**Which shell is the last one resolved?**

You can decide this by following the dotted lines from panel (a) down into (b).

Start with the fans in (a). An electric field spreads each donor shell $n$ in energy. Where the top of one fan touches the bottom of the next, the lower shell stops being resolved. The right dotted line marks that limit for $n=4$, the left one for $n=5$.

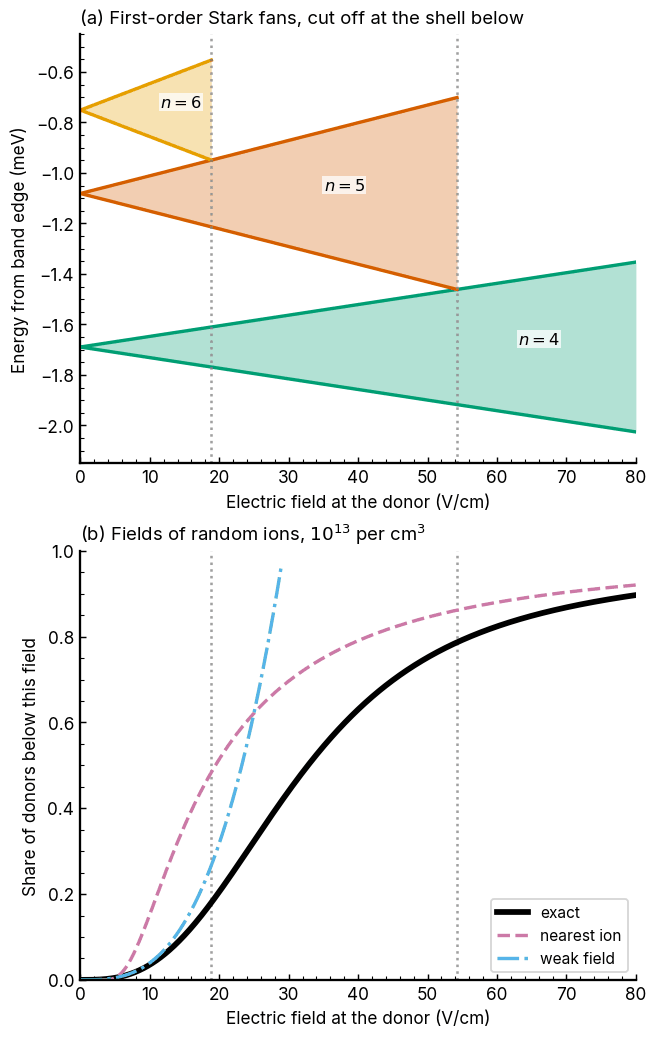

Now (b) tells you how many donors stay below each limit. Find 0.5 on the black curve and drop to the field axis. You land between the dotted lines, so the median donor keeps $n=4$ but has lost $n=5$.

For the whole sample, read the black curve at both dotted lines and subtract. About 0.6 of the donors have $n=4$ as their last resolved shell.

The dashed curve shows why all ions must count: at the left line, the nearest ion alone would let nearly half the donors keep $n=5$. The blue curve adds the weak-field rule, share $\propto F^3$: below about 10 V/cm, halving the field $F$ leaves roughly an eighth of the donors.

This is a first-order model with randomly placed ions and one averaged silicon mass. Real silicon's direction-dependent mass makes shells overlap even without a field, so don't use it to predict silicon's last visible line.